\section*{Series Langmuir--Hinshelwood removal law}

\textbf{Conventions and premises.} A flat metal film is polished at pressure $p$ and relative speed $V$ in a slurry whose oxidiser has the concentration $C$ at the surface. The surface carries $\Gamma$ moles of metal sites per unit area, and a fraction $\theta$ of them is covered by reacted metal.
\begin{itemize}
\item Bare sites react at the molar flux $k_1C$ per unit bare area, counted in moles of metal. With $C$ in mol/m$^3$, $k_1$ is in m/s.
\item Covered sites are abraded at the molar flux $k_2=c\,pV$ per unit covered area. Since $pV$ is a power per area, $c$ is in mol/J.
\item Abrasion of a covered site carries off its one metal atom and exposes a bare site. Bare metal is not abraded, and reacted metal neither dissolves nor reacts further.
\item $C$, $k_1$ and $c$ are constant in time, and $k_1$ and $c$ do not depend on $p$, $V$ or $C$.
\end{itemize}
The removal rate $RR$ is the thickness of metal lost per unit time. $M$ and $\rho$ are the molar mass and the density of the metal.

\subsection*{Problem 1: coverage}
Set up the balance of covered sites. Find the steady coverage and the time in which a bare surface approaches it.

\subsection*{Solution 1}
Per unit total area, the bare part $1-\theta$ gains covered sites at the flux $k_1C(1-\theta)$, and the covered part loses them at the flux $k_2\theta$. Therefore
\begin{equation}
\Gamma\frac{d\theta}{dt}=k_1C(1-\theta)-k_2\theta .
\label{eq:balance}
\end{equation}
Setting the left side to zero gives
\begin{equation}
\theta_s=\frac{k_1C}{k_1C+k_2}.
\label{eq:theta}
\end{equation}
The deviation $\delta=\theta-\theta_s$ obeys $\Gamma\,d\delta/dt=-(k_1C+k_2)\delta$, so it decays exponentially from any starting value. With $\theta(0)=0$,
\begin{equation}
\theta(t)=\theta_s\left(1-e^{-t/\tau}\right),\qquad
\tau=\frac{\Gamma}{k_1C+k_2}.
\label{eq:transient}
\end{equation}
Both processes shorten $\tau$, because $k_1C$ and $k_2$ add in its denominator.

\subsection*{Problem 2: removal rate}
(a) Derive the steady removal rate and write it as a sum of resistances. (b) Find the thickness removed in a time $t$ from a surface that starts bare.

\subsection*{Solution 2}
(a) Metal leaves the surface at the molar flux $k_2\theta$. One mole of metal occupies the volume $M/\rho$, so the steady thickness rate is $(M/\rho)k_2\theta_s$. Inserting Eq.~\eqref{eq:theta} gives
\begin{equation}
\boxed{RR=\frac{M}{\rho}\,\frac{k_1C\,k_2}{k_1C+k_2}},\qquad k_2=c\,pV .
\label{eq:law}
\end{equation}
Define the chemical rate $R_c=(M/\rho)k_1C$ and the mechanical rate $R_m=(M/\rho)c\,pV$. The reciprocal of Eq.~\eqref{eq:law} is
\begin{equation}
\frac{1}{RR}=\frac{1}{R_c}+\frac{1}{R_m}.
\label{eq:series}
\end{equation}
The reciprocal rates add like resistances in series, since each atom must first react and then be abraded.

(b) Integrating $(M/\rho)k_2\theta(t)$ with Eq.~\eqref{eq:transient} gives
\begin{equation}
h(t)=RR\left[t-\tau\left(1-e^{-t/\tau}\right)\right].
\label{eq:thickness}
\end{equation}
Solved for the time outside the exponential, this reads $t=h/RR+\tau(1-e^{-t/\tau})$. For $t>0$ the bracket lies between 0 and 1, so
\begin{equation}
\frac{h}{RR}<t<\frac{h}{RR}+\tau .
\label{eq:bounds}
\end{equation}
The bare start therefore costs less than one relaxation time.

\subsection*{Problem 3: the law seen from one site}
Let abrasive strikes hit a given site at the mean frequency $\nu=k_2/\Gamma$, whether it is covered or bare. A strike on a covered site removes it, and a strike on a bare site does nothing. Between strikes a bare site reacts with the constant probability per time $\alpha=k_1C/\Gamma$. The intervals $T$ between strikes are independent and have the mean $1/\nu$. Find the removal flux for (a) strikes at random times and (b) strikes at equal intervals, and compare them.

\subsection*{Solution 3}
After each strike the site is bare. The probability that it has reacted by the next strike is $1-e^{-\alpha T}$ for an interval $T$. Averaging over the intervals gives the long-run molar flux
\begin{equation}
J=\Gamma\nu\left(1-\left\langle e^{-\alpha T}\right\rangle\right).
\label{eq:site}
\end{equation}

(a) Random strikes have the interval density $\nu e^{-\nu T}$. Then
\begin{equation}
1-\left\langle e^{-\alpha T}\right\rangle
=\int_0^\infty \nu e^{-\nu T}\left(1-e^{-\alpha T}\right)dT
=\frac{\alpha}{\alpha+\nu},
\end{equation}
and $J=\Gamma\alpha\nu/(\alpha+\nu)=k_1Ck_2/(k_1C+k_2)$. This is the flux in Eq.~\eqref{eq:law}. The same result follows from the mean cycle of a site: it waits $1/\alpha$ to react and then $1/\nu$ to be struck, so it yields one atom per time $1/\alpha+1/\nu$.

(b) For equal intervals $T=1/\nu$, and
\begin{equation}
J_{\mathrm{eq}}=k_2\left(1-e^{-k_1C/k_2}\right).
\label{eq:regular}
\end{equation}
The function $e^{-\alpha T}$ is convex in $T$, so Jensen's inequality gives $\langle e^{-\alpha T}\rangle\ge e^{-\alpha\langle T\rangle}$. At a given mean frequency, equal intervals thus give the largest flux. At $k_1C=k_2$ the ratio $J_{\mathrm{eq}}/J$ is 1.26. Equation~\eqref{eq:regular} has the same limits as Eq.~\eqref{eq:law}, namely $k_1C$ for large $k_2$ and $k_2$ for small $k_2$. The form of the law between these limits therefore rests on the premise that covered sites are abraded at random times, which is contained in the loss term $k_2\theta$ of Eq.~\eqref{eq:balance}.

\subsection*{Problem 4: limits and sensitivities}
(a) Find the limits of $RR$ for large and small $pV$ at fixed $k_1C$, with the relative shortfall from each. (b) Find the logarithmic sensitivities to $C$ and to $pV$. (c) By what factors does $RR$ rise when $p$ or $C$ is doubled?

\subsection*{Solution 4}
(a) From Eq.~\eqref{eq:law},
\begin{equation}
RR\to R_c=\frac{M}{\rho}k_1C\quad(pV\to\infty),\qquad
\frac{RR}{pV}\to\frac{M}{\rho}c\quad(pV\to0).
\end{equation}
The first is the chemical limit, in which abrasion clears each site soon after it reacts. The second is the mechanical limit, in which the surface is nearly all covered and $RR$ is proportional to $pV$, as in Preston's law. Since $RR/R_m=\theta_s$ and $RR/R_c=1-\theta_s$, the shortfalls are
\begin{equation}
1-\frac{RR}{R_m}=1-\theta_s,\qquad
1-\frac{RR}{R_c}=\theta_s .
\end{equation}
The coverage alone thus tells how far the process is from either limit.

(b) Differentiating $\ln RR=\ln(k_1C)+\ln k_2-\ln(k_1C+k_2)+\ln(M/\rho)$ gives
\begin{equation}
\frac{\partial\ln RR}{\partial\ln C}=1-\theta_s,\qquad
\frac{\partial\ln RR}{\partial\ln(pV)}=\theta_s .
\label{eq:sens}
\end{equation}
The two sensitivities add up to 1, because doubling both fluxes doubles the rate.

(c) Doubling $k_2$ or $k_1C$ in Eq.~\eqref{eq:law} and dividing by the old rate gives
\begin{equation}
\frac{RR(2p)}{RR(p)}=\frac{2}{2-\theta_s},\qquad
\frac{RR(2C)}{RR(C)}=\frac{2}{1+\theta_s}.
\label{eq:double}
\end{equation}
Doubling the pressure gains more than doubling the concentration when $\theta_s>1/2$, that is, when $k_2<k_1C$.

\subsection*{Problem 5: constants from two rates}
At fixed $V$ and $C$, steady removal rates $R_1$ and $R_2$ are given for the pressures $p_1<p_2$. Find $R_c$ and the initial slope $s=(M/\rho)cV$ of the rate against pressure. State what the readings must satisfy.

\subsection*{Solution 5}
With $R_m=sp$, multiplying Eq.~\eqref{eq:series} by $p$ gives a straight line in $p$:
\begin{equation}
\frac{p}{RR}=\frac{1}{s}+\frac{p}{R_c}.
\label{eq:line}
\end{equation}
Its slope gives $R_c$, and the difference of the reciprocal rates gives $s$:
\begin{equation}
R_c=\frac{p_2-p_1}{p_2/R_2-p_1/R_1},\qquad
s=\frac{R_1R_2(p_2-p_1)}{p_1p_2(R_2-R_1)} .
\label{eq:fit}
\end{equation}
Both are positive and finite if $R_2>R_1$ and $R_2/R_1<p_2/p_1$. The rate must rise with pressure, but less than in proportion. The kinetic constants follow as
\begin{equation}
k_1=\frac{\rho R_c}{MC},\qquad c=\frac{\rho s}{MV}.
\label{eq:constants}
\end{equation}

\subsection*{Problem 6: ruthenium in periodate slurry at low pressure}
A model ruthenium film is polished at $V=1$ m/s in a slurry with a periodate concentration of 20 mol/m$^3$. Two steady rates are set for this exercise: 0.24 nm/s at 5 kPa and 0.38 nm/s at 10 kPa. The atomic mass is 101.07 amu. The density is assumed to be 12 g/cm$^3$ and the site density to be 15 nm$^{-2}$.

(a) Find $R_c$, $k_1$ and $c$. (b) Find the coverage and the removal rate at 6 kPa. (c) Decide whether doubling the pressure or doubling the periodate concentration raises this rate more. (d) Bound the time to remove 20 nm from a surface that starts bare.

\subsection*{Solution 6}
(a) The readings meet both conditions of Problem 5. Equation~\eqref{eq:fit} gives a chemical limit $R_c$ of 0.912 nm/s and a slope $s$ of 0.0651 nm/s per kPa. The molar volume $M/\rho$ is 8.42 cm$^3$/mol, so Eq.~\eqref{eq:constants} yields
\begin{equation}
k_1=5.41\ \mu\mathrm{m/s},\qquad
c=7.73\ \mathrm{mol/GJ}.
\end{equation}
These are constants of the model film, since they rest on the assumed density and on the rates set above.

(b) The two fluxes are equal at the pressure $R_c/s$, which is 14 kPa. The working pressure lies below it, so abrasion is the slower step. The mechanical rate $sp$ is 0.391 nm/s, and Eqs.~\eqref{eq:theta} and \eqref{eq:series} give
\begin{equation}
\theta_s=\frac{R_c}{R_c+sp}=0.700,\qquad
RR=\frac{R_c\,sp}{R_c+sp}=0.274\ \mathrm{nm/s}.
\end{equation}
The density cancels from this rate, because $R_c$ and $s$ come directly from the readings.

The steady removal rate is compared with its mechanical limit $sp$ and its chemical limit $R_c$ in the figure, as a function of pressure at $V=1$ m/s and a periodate concentration of 20 mol/m$^3$. It follows $sp$ at low pressure and levels off towards $R_c$ at high pressure, and where the two limits cross, at 14 kPa, it is half of either. Both set rates, which fix the curve, lie below this crossing, so the approach to $R_c$ is an extrapolation by the law.

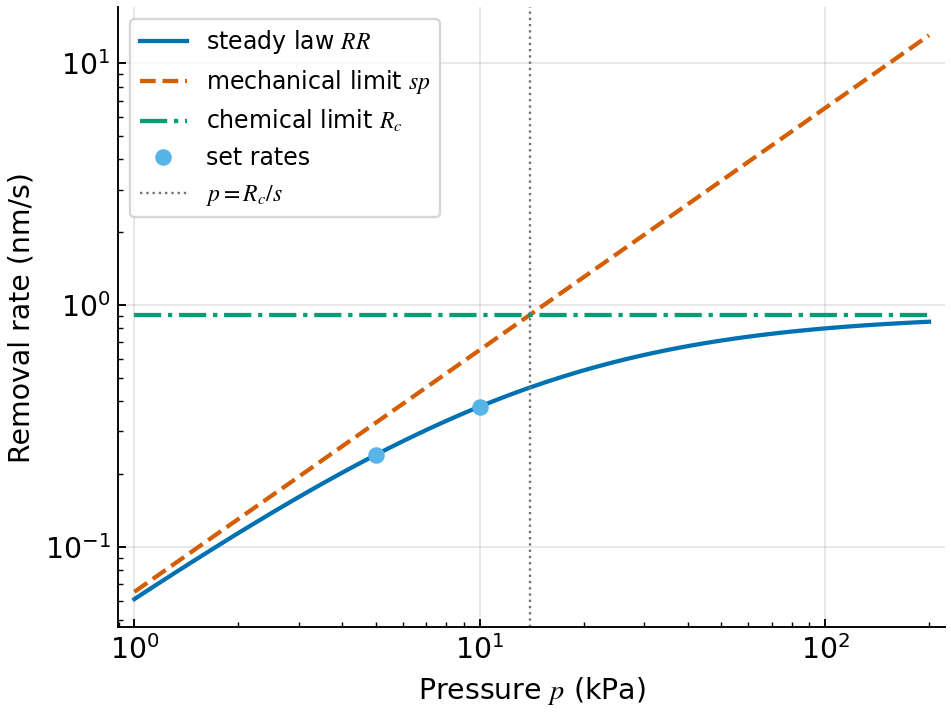

(c) By Eq.~\eqref{eq:double}, doubling the pressure multiplies the rate by 1.54, and doubling the periodate concentration multiplies it by 1.18. Pressure is the stronger lever here, in line with $\theta_s>1/2$. The gain stays below 2 in both cases, since each change lowers one of the two resistances in series and leaves the other.

(d) The site density gives $\Gamma$ after division by Avogadro's constant, and Eq.~\eqref{eq:transient} gives a relaxation time $\tau$ of 0.161 s. From Eq.~\eqref{eq:bounds},
\begin{equation}
73.10\ \mathrm{s}<t<73.26\ \mathrm{s}.
\end{equation}
The steady law thus fixes the polishing time of this model film to within $\tau$.